THE MODEL AND THE RESULT

1. On what is propagated. In Ehrenfest TDDFT the nuclei are classical, and both the electronic force on them and the electronic dipole are integrals over the time-dependent density. We take the Kohn–Sham system to reproduce the density of the interacting electrons. We describe those electrons by two states, g and e, taken independent of the bond length R, with the electrons initially in g. The molecule is a non-rotating homonuclear diatomic, with g even and e odd under inversion. The stretch preserves inversion symmetry, so it does not couple g to e, and neither state has a permanent dipole. The dipole operator along the field is μσ, where σ = |g⟩⟨e| + |e⟩⟨g| and μ is real and independent of R (the Condon premise). A field E(t) adds −μσE(t) to the Hamiltonian.

2. On the two surfaces. Both are taken as parabolas of angular frequency Ω, with minima at R_g and R_e > R_g. For reduced mass M, put q = (R − R_g)√(MΩ/ħ) and measure the momentum p in units of √(MħΩ), so that [q, p] = i for quantum nuclei. With Δ = (R_e − R_g)√(MΩ/ħ), the nuclear Hamiltonians are

H_g = ½ħΩ(p² + q²),   H_e = H_g + ħω_v − ħΩΔq.   (1)

Here ħω_v is the vertical gap at q = 0. Completing the square gives H_e = ½ħΩ[p² + (q − Δ)²] + ħω₀, with ω₀ = ω_v − SΩ. The number S = Δ²/2 is the Huang–Rhys factor, and ħω₀ is the gap between the two minima.

3. On the meaning of "line shape". Let α(t) be the dipole induced by the impulse E(t) = Kδ(t), divided by K, in the limit K → 0. Let α(ω) = ∫₀^∞ α(t) exp(iωt) dt, with a vanishing positive imaginary part in ω. If α(t) = (2μ²/ħ) Σ_n w_n sin(ω_n t), then

Im α(ω) = (πμ²/ħ) Σ_n w_n [δ(ω − ω_n) − δ(ω + ω_n)].   (2)

The line shape is the resonant part Σ_n w_n δ(ω − ω_n), and the w_n are its weights.

4. On what is to be shown. Define y = ħΩ/(2k_BT) and x = 2Sk_BT/(ħΩ) = S/y. Let n run over all integers, and let J_n and I_n be the ordinary and modified Bessel functions. One Ehrenfest run that starts from rest at q = 0 gives, in linear response, a single line at ω_v. A canonical ensemble of such runs, with thermal initial positions and momenta, gives

w_n = exp(−x) I_n(x)   at ω_n = ω_v + nΩ.   (3)

Quantum nuclei in thermal equilibrium give

w_n = exp(−S coth y) I_n(S/sinh y) exp(ny)   at ω_n = ω₀ + nΩ.   (4)

At T = 0, (4) becomes the Poisson distribution

w_n = exp(−S) Sⁿ/n! for n ≥ 0,   w_n = 0 for n < 0.   (5)

The index n counts from ω_v in (3) and from ω₀ in (4). The two sets of lines therefore fall on the same frequencies if and only if S is an integer.

DERIVATION A: FOLLOW THE DIPOLE IN TIME

A1. On what the kick does. The impulse applies the operator exp(iκσ), with κ = μK/ħ. Since σ² = 1, this equals cos κ + iσ sin κ, and the electronic state becomes cos κ |g⟩ + i sin κ |e⟩. The coupling contains neither q nor p, so the kick leaves both unchanged. Afterwards the Hamiltonian is diagonal in g and e, and the upper population keeps the value P = sin²κ.

A2. On why the force is of second order. The Ehrenfest nuclei move under the mean Hamiltonian (1 − P)H_g + PH_e. With τ = Ωt, Hamilton's equations are

dq/dτ = p,   dp/dτ = −q + PΔ.

The kick creates a coherence sin κ cos κ, of first order in κ, but the force operator has no element between g and e. The force changes through P = κ² + O(κ⁴). For initial values q₀ and p₀ the solution is

q(τ) = q₀ cos τ + p₀ sin τ + PΔ(1 − cos τ).

A3. On what the dipole records. The amplitude of e gains a phase relative to that of g at the rate of the instantaneous gap, ω_v − ΩΔq. Call the accumulated phase factor C(t). The dipole is 2μ Re[i sin κ cos κ C(t)], or

⟨μσ⟩ = −μ sin 2κ Im C(t),   (6)

with C(t) = exp[−iω_v t + iΔ∫₀^τ q(τ′) dτ′]. Inserting the trajectory and using Δ² = 2S gives

C(t) = exp[−iω_v t + iφ + 2iSP(τ − sin τ)],   (7)

φ = Δ[q₀ sin τ + p₀(1 − cos τ)].

For small K, sin 2κ tends to 2μK/ħ and P tends to zero. Thus α(t) = −(2μ²/ħ) Im C(t), with C evaluated at P = 0. By comment 3, the weights can be read from an expansion C(t) = Σ_n w_n exp(−iω_n t) with real coefficients.

A4. On the missing progression. A run from equilibrium has q₀ = p₀ = 0 and hence φ = 0. The Jacobi–Anger expansion, exp(−iz sin τ) = Σ_n J_n(z) exp(−inτ), turns (7) into

C(t) = Σ_n J_n(2SP) exp[−i(ω_v − 2SPΩ + nΩ)t].

The first sidebands have the amplitudes J₁(2SP) = Sκ² + O(κ⁴) and J₋₁(2SP) = −Sκ² + O(κ⁴). They have opposite signs and enter the dipole (6) at order κ³, so they belong to the nonlinear response. At P = 0 there remains C(t) = exp(−iω_v t), a single line at the vertical gap, whatever the value of S.

A5. On the classical average. In the canonical ensemble of H_g, q₀ and p₀ are independent Gaussian variables with zero mean and variance k_BT/(ħΩ). The phase φ is linear in them, so it is Gaussian too. Since sin²τ + (1 − cos τ)² = 2(1 − cos τ), its variance is

⟨φ²⟩ = 2Δ² [k_BT/(ħΩ)] (1 − cos τ) = 2x(1 − cos τ).

A Gaussian variable of zero mean obeys ⟨exp(iφ)⟩ = exp(−⟨φ²⟩/2). The average of (7) at P = 0 is therefore

C(t) = exp[−iω_v t − x(1 − cos τ)].   (8)

The generating function of the modified Bessel functions is

exp[½z(u + 1/u)] = Σ_n I_n(z) uⁿ,   u ≠ 0.   (9)

Setting z = x and u = exp(−iτ) in (9) expands (8) into lines at ω_v + nΩ with the weights (3). They are symmetric because I₋ₙ = Iₙ.

A6. On what changes for quantum nuclei. An initial nuclear state χ now evolves separately on each surface. After the kick the full state is

cos κ |g⟩ exp(−iH_g t/ħ)χ + i sin κ |e⟩ exp(−iH_e t/ħ)χ.

The packet on the upper surface feels the whole force of that surface, however small its amplitude sin κ is. The dipole again has the form (6), now with

C(t) = ⟨exp(iH_g t/ħ) exp(−iH_e t/ħ)⟩,

where the average is over the thermal state of H_g. This function does not contain κ.

A7. On removing the time ordering. Write the operator inside the average as exp(−iω_v t) W(τ). Differentiation and (1) give dW/dτ = iΔ q(τ) W, with W(0) = 1 and the Heisenberg operator q(τ) = q cos τ + p sin τ. The commutator at two times is

[q(τ₁), q(τ₂)] = −i sin(τ₁ − τ₂).

This is a number, so all nested commutators vanish and the Magnus expansion of ln W ends after two terms. The first is iφ, with the operators q and p in place of q₀ and p₀. The second is

½(iΔ)² ∫₀^τ dτ₁ ∫₀^τ₁ dτ₂ [q(τ₁), q(τ₂)] = iS(τ − sin τ).

Hence W = exp(iφ) exp[iS(τ − sin τ)].

A8. On the quantum average. Bloch's identity states that ⟨exp(iφ)⟩ = exp(−⟨φ²⟩/2) for an operator φ linear in q and p, in a thermal state of a harmonic oscillator. In that state ⟨q²⟩ = ⟨p²⟩ = ½ coth y and ⟨qp + pq⟩ = 0. Thus ⟨φ²⟩ = 2S coth y (1 − cos τ), and

C(t) = exp[−iω_v t − S coth y (1 − cos τ) + iS(τ − sin τ)].   (10)

The term iSτ moves the origin from ω_v to ω₀. The periodic terms combine as

S coth y cos τ − iS sin τ = [S/(2 sinh y)] [exp(y − iτ) + exp(−y + iτ)].

Using (9) with z = S/sinh y and u = exp(y − iτ) gives (4). At T = 0, coth y = 1 and (10) reads exp(−iω₀t) exp(−S) exp[S exp(−iτ)]. The power series of the last factor gives (5).

DERIVATION B: ADD UP TRANSITION RATES

B1. On getting weights without a kick. Apply instead a steady weak field E₀ cos ωt. The mean absorbed power is ½ωE₀² Im α(ω), and the field supplies ħω per transition. The resonant part of (2) thus corresponds to the transition rate

Γ(ω) = [πμ²E₀²/(2ħ²)] Σ_n w_n δ(ω − ω_n).   (11)

We compute Γ for one initial orbit or level, read off its weights, and then sum over the thermal distribution.

B2. On why the nuclei ignore the field at first order. Let c_g and c_e be the electronic amplitudes. The Ehrenfest equations are unchanged when E(t) and c_e both change sign, because the field couples g to e and the force depends on c_e through |c_e|². The initial condition c_e = 0 is unchanged as well. By uniqueness of the solution, the fields E and −E produce the same q(t), so its expansion in the field has no linear term. The first-order amplitude c_e can therefore be computed on the field-free orbit. For nuclei at rest at the lower minimum, that orbit is q = 0 and the gap is constant. The electrons then form a fixed two-level system with one resonance, at ω_v.

B3. On the lines of one orbit. An orbit of energy εħΩ is q = A cos(Ωt + θ), with A = √(2ε). Remove the phase common to both amplitudes, put c_g = 1, and keep the resonant part of the field. Then

i dc_e/dt = [ω_v − ΩΔA cos(Ωt + θ)] c_e − [μE₀/(2ħ)] exp(−iωt).

Without the last term the equation has the Floquet solution f(t) = exp[−iω_v t + iΔA sin(Ωt + θ)]. By the Jacobi–Anger expansion,

f(t) = Σ_n J₋ₙ(ΔA) exp(−inθ) exp[−i(ω_v + nΩ)t].

Writing c_e = f b gives db/dt = i[μE₀/(2ħ)] exp(−iωt) f*(t). The nth term of f* makes b grow steadily when ω = ω_v + nΩ. At times long compared with 1/Ω the resonances separate, and each adds 2πt [μE₀/(2ħ)]² J₋ₙ²(ΔA) δ(ω − ω_v − nΩ) to |b|². The phase θ has dropped out. Comparing with (11), and using J₋ₙ² = Jₙ² and ΔA = 2√(Sε), we find

w_n(ε) = J_n²(2√(Sε)).   (12)

Each orbit already has symmetric sidebands. At ε = 0 the weight is 1 for n = 0 and zero otherwise, which recovers B2.

B4. On the sum over orbits. The phase-space area of a harmonic oscillator is proportional to its energy, so the canonical distribution of ε is 2y exp(−2yε). Weber's second exponential integral, for β > 0 and integer n, states that

∫₀^∞ exp(−βε) J_n²(2√(Sε)) dε = (1/β) exp(−2S/β) I_n(2S/β).

Put β = 2y and multiply by 2y. Since 2S/β = S/y = x, the average of (12) is exp(−x) I_n(x), which is (3).

B5. On the lines of one quantum level. Let |m⟩ be the eigenstates of H_g and put a = (q + ip)/√2. The eigenstates of H_e are D|m⟩, where D = exp(−iΔp) = exp[√S(a† − a)] shifts q by Δ. Their energies are ħω₀ + (m + ½)ħΩ. A transition from level m of g to level m + n of e therefore lies at ω₀ + nΩ. By the golden rule its weight in (11) is the squared overlap |⟨m + n|D†|m⟩|².

Normal ordering gives D = exp(−S/2) exp(√S a†) exp(−√S a). For n ≥ 0, let the right-hand exponential remove j quanta and the left-hand one add n + j. Then

⟨m + n|D|m⟩ = exp(−S/2) S^(n/2) √[m!(m + n)!] Σ_j (−S)^j/[j!(n + j)!(m − j)!],

with j running from 0 to m. The sum equals L_m^(n)(S)/(m + n)!, where L_m^(n) is the associated Laguerre polynomial. Replacing D by D† reverses the sign of √S and multiplies the element by (−1)ⁿ. The transitions m → m + n and m + n → m thus share the Franck–Condon factor

F(m, n) = exp(−S) Sⁿ [m!/(m + n)!] [L_m^(n)(S)]².   (13)

At T = 0 the initial level is m = 0, from which n cannot be negative. Since L₀^(n) = 1, (13) gives (5).

B6. On the sum over levels. Level m has the population (1 − r)r^m, with r = exp(−2y). All transitions with the same n coincide in frequency, so for n ≥ 0 we have w_n = (1 − r) Σ_m r^m F(m, n). The Hille–Hardy formula, for 0 < r < 1 and equal arguments, reads

Σ_m r^m [m!/(m + n)!] [L_m^(n)(S)]² = (1 − r)⁻¹ (S√r)⁻ⁿ exp[−2Sr/(1 − r)] I_n(2S√r/(1 − r)).

It follows that

w_n = r^(−n/2) exp[−S(1 + r)/(1 − r)] I_n(2S√r/(1 − r)).

Now r^(−1/2) = exp(y), (1 + r)/(1 − r) = coth y and 2√r/(1 − r) = 1/sinh y. This proves (4) for n ≥ 0.

B7. On the origin of the asymmetry. The line −n collects the transitions m + n → m. They have the same factors (13) as the line n, but each starts n quanta higher and has a population smaller by rⁿ. Therefore

w₋ₙ = exp(−2ny) wₙ.

Together with I₋ₙ = Iₙ, this extends (4) to negative n. In the classical sum the lines n and −n start from the same orbit with the same weight (12), so no such population factor arises.

WHAT EACH ROUTE ASSUMES

5. On the shared premises. Both routes use two electronic states without coupling through the stretch, a constant transition dipole, no permanent dipoles, and one undamped mode with the Hamiltonians (1). The thermal results assume equilibrium on the lower surface before the field acts and no contact with a bath afterwards. Their application to TDDFT rests on the premise of comment 1, that the propagated density is that of this two-state system.

6. On route A. Equal curvatures make the gap linear in q, and harmonic motion makes q(τ) linear in its initial values. These two facts make φ linear and the commutator in A7 a number. The averages then require a Gaussian initial state. The route uses no eigenstates of H_e and no expansion in the field: (6), (7) and (10) hold for any κ. Linear response is the limit κ → 0 at fixed t. In a run of length t, the phase dropped from (7) is at most 2S(Ωt + 1) sin²κ, so a kick counts as weak for that run when this bound and κ are both much less than 1.

7. On route B. This route assumes first-order amplitudes from the start. It needs times long compared with 1/Ω, and a field weak enough that the upper population stays small over those times. It needs no Gaussian state: (12) and (13) can be averaged over any distribution of orbit energies or any incoherent mixture of levels, and the Boltzmann law enters in the last sums, B4 and B6. The parabolas are needed for the Bessel and Laguerre forms, but not for the sign-reversal argument of B2. Under the other premises of comment 5, a weakly driven run from rest at the lower minimum thus gives a single line for surfaces of any smooth shape.

READING THE RESULT

8. On what the classical spectrum preserves. Since C(0) = 1, the weights sum to 1 in each case. The coefficients of (−iτ)^j/j! in ln[C(t) exp(iω_v t)] are the cumulants of the variable (ω − ω_v)/Ω. From (8), the first three are 0, x and 0. From (10), they are 0, S coth y and S. Both spectra therefore have their centroid at ω_v. The classical variance is smaller by the factor (tanh y)/y, and the classical third cumulant is zero at every temperature.

As T → 0 at fixed S, x vanishes and (3) collapses to the single line of A4, while (4) keeps the progression (5). As y → 0 at fixed x, S = xy vanishes, S coth y and S/sinh y both tend to x, and ω₀ tends to ω_v. In that limit (4) becomes (3).

9. On adding zero-point motion. Draw q₀ and p₀ from the thermal Wigner distribution, a Gaussian of variance ½ coth y in each variable. The steps of A5 then give (3) with x replaced by S coth y. This restores the quantum variance, but the sidebands stay symmetric about ω_v. What is still missing is the phase S(τ − sin τ) in (10). The Ehrenfest expression (7) contains 2P times that phase. With Wigner sampling it therefore equals (10) at P = ½, that is, for κ = π/4. In this model the quantum phase is the one gained by classical nuclei moving on the mean of the two surfaces, whereas a weak kick leaves them on the lower surface.

10. On the sizes for an N₂-like model. Take two atoms of mass 14 amu each. Assume a stretching wavenumber of 2360 cm⁻¹ on both surfaces, a bond lengthening of 0.1 Å and a vertical valence gap of 13 eV. The numbers below belong to this model. They are ħΩ = 0.293 eV, S = 2.45 and ħω₀ = 12.28 eV.

One run from equilibrium with κ = 0.01 has first sidebands of relative amplitude ±2.45 × 10⁻⁴, and its linear spectrum is one line at 13 eV. The thermal weights at T₁ = 300 K (y = 5.66, x = 0.433) and T₂ = 3000 K (y = 0.566, x = 4.33) follow. Classical lines are counted from ω_v and quantum lines from ω₀.

n | classical, T₁ | quantum, T₁ | classical, T₂ | quantum, T₂
−2 | 0.0154 | 3.82 × 10⁻¹¹ | 0.118 | 0.0193
−1 | 0.144 | 2.57 × 10⁻⁶ | 0.174 | 0.0512
0 | 0.679 | 0.0863 | 0.198 | 0.104
1 | 0.144 | 0.211 | 0.174 | 0.159
2 | 0.0154 | 0.259 | 0.118 | 0.186
3 | 0.00111 | 0.212 | 0.0644 | 0.173
4 | 5.99 × 10⁻⁵ | 0.130 | 0.0289 | 0.132

The root-mean-square widths are ħΩ√x for classical nuclei and ħΩ√(S coth y) for quantum nuclei. At T₁ they are 0.193 eV and 0.458 eV, and at T₂ they are 0.609 eV and 0.640 eV. At T = 0, Wigner sampling with a weak kick gives the weights exp(−S) I_n(S). Its lines with n ≤ −3 lie below ω₀ and carry a fraction 0.0520 of the total weight, in a range where the quantum spectrum (5) has none.

Comment 8 found the classical variance smaller than the quantum one by the factor (tanh y)/y, and the figure shows the two root-mean-square widths against temperature for this model, with ħΩ = 0.293 eV and S = 2.45 held fixed. As T → 0 the classical width vanishes as √T, leaving the single line at ω_v, while the quantum width levels off at ħΩ√S = 0.458 eV. The two curves come close only above about 1700 K, where y falls below 1.

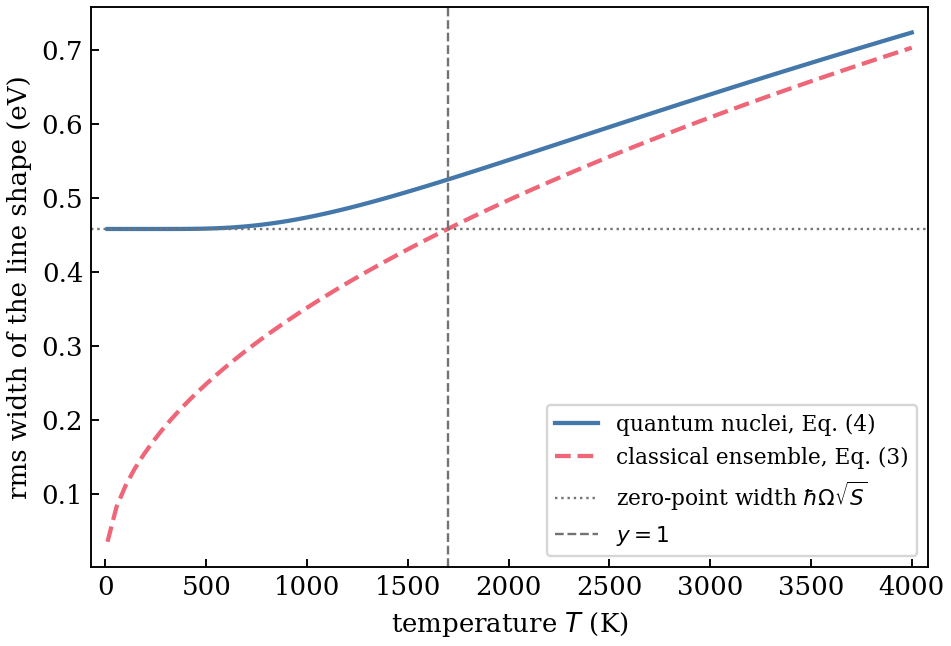

